Positronium is an electron bound to a positron. In its triplet form, orthopositronium, it has three spin states, and in vacuum without a field each decays into photons at 7.04 per microsecond. The singlet decays far faster, at 7990 per microsecond. A steady, uniform magnetic field can mix some singlet into a triplet state.

The curves are calculated for atoms in vacuum that start equally shared among the three triplet states. Each curve is the number surviving in the field divided by the number that would survive without it. One field strength has been withheld.

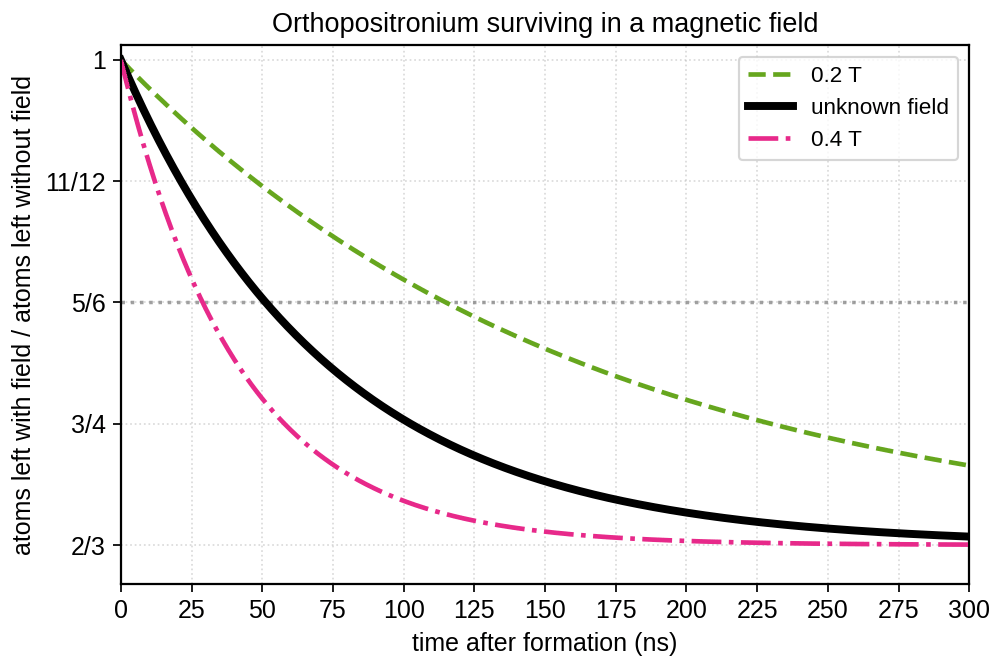

**Exercise**

1. How many of the three triplet states does the field affect?
2. Find the unknown field.
3. What fraction of singlet does this field mix into an affected state?

**Solution**

**1.** Dividing by the field-free survival removes the ordinary decay, so an unaffected state contributes a constant 1/3. The magenta curve levels off at 2/3: two states are untouched and one is drained. The drained state is the one with zero spin projection along the field, the same projection as the singlet.

**2.** If the field adds a decay rate $\lambda$ to that one state, the plotted ratio is

$$R(t)=\frac23+\frac13e^{-\lambda t}.$$

The part that decays starts at 1/3 and has halved when $R=5/6$, the dotted grey line. Each curve crosses this line at $t_{1/2}=\ln 2/\lambda$. The crossings lie near 115 ns for 0.2 T, 51 ns for the black curve and 29 ns for 0.4 T.

Between the two known fields, $B$ doubles and the time shrinks by $115/29\approx4$. This is what weak mixing predicts: the singlet amplitude grows as $B$, so its probability, and with it $\lambda$, grows as $B^2$. Hence $t_{1/2}\propto1/B^2$, and

$$B\approx0.2\ \text{T}\times\sqrt{\frac{115}{51}}\approx0.30\ \text{T}.$$

Starting from the 0.4 T curve instead gives $0.4\ \text{T}\times\sqrt{29/51}\approx0.30$ T.

To test the exponential form, follow the black curve down to 3/4. There the decaying part has halved a second time, so the crossing should come at twice the time of the first. Check it on the time axis.

**3.** The added rate is

$$\lambda=\frac{\ln2}{0.051\ \mu\text{s}}\approx13.6\ \mu\text{s}^{-1}.$$

A singlet fraction $p$ replaces that much triplet decay by singlet decay, so $\lambda=p\,(7990-7.04)\ \mu\text{s}^{-1}$ and

$$p\approx\frac{13.6}{7983}\approx0.0017.$$

The state is still more than 99.8% triplet, yet its total decay rate has risen from 7.04 to about 20.6 per microsecond, nearly threefold. So small an admixture matters because the singlet decays over a thousand times faster.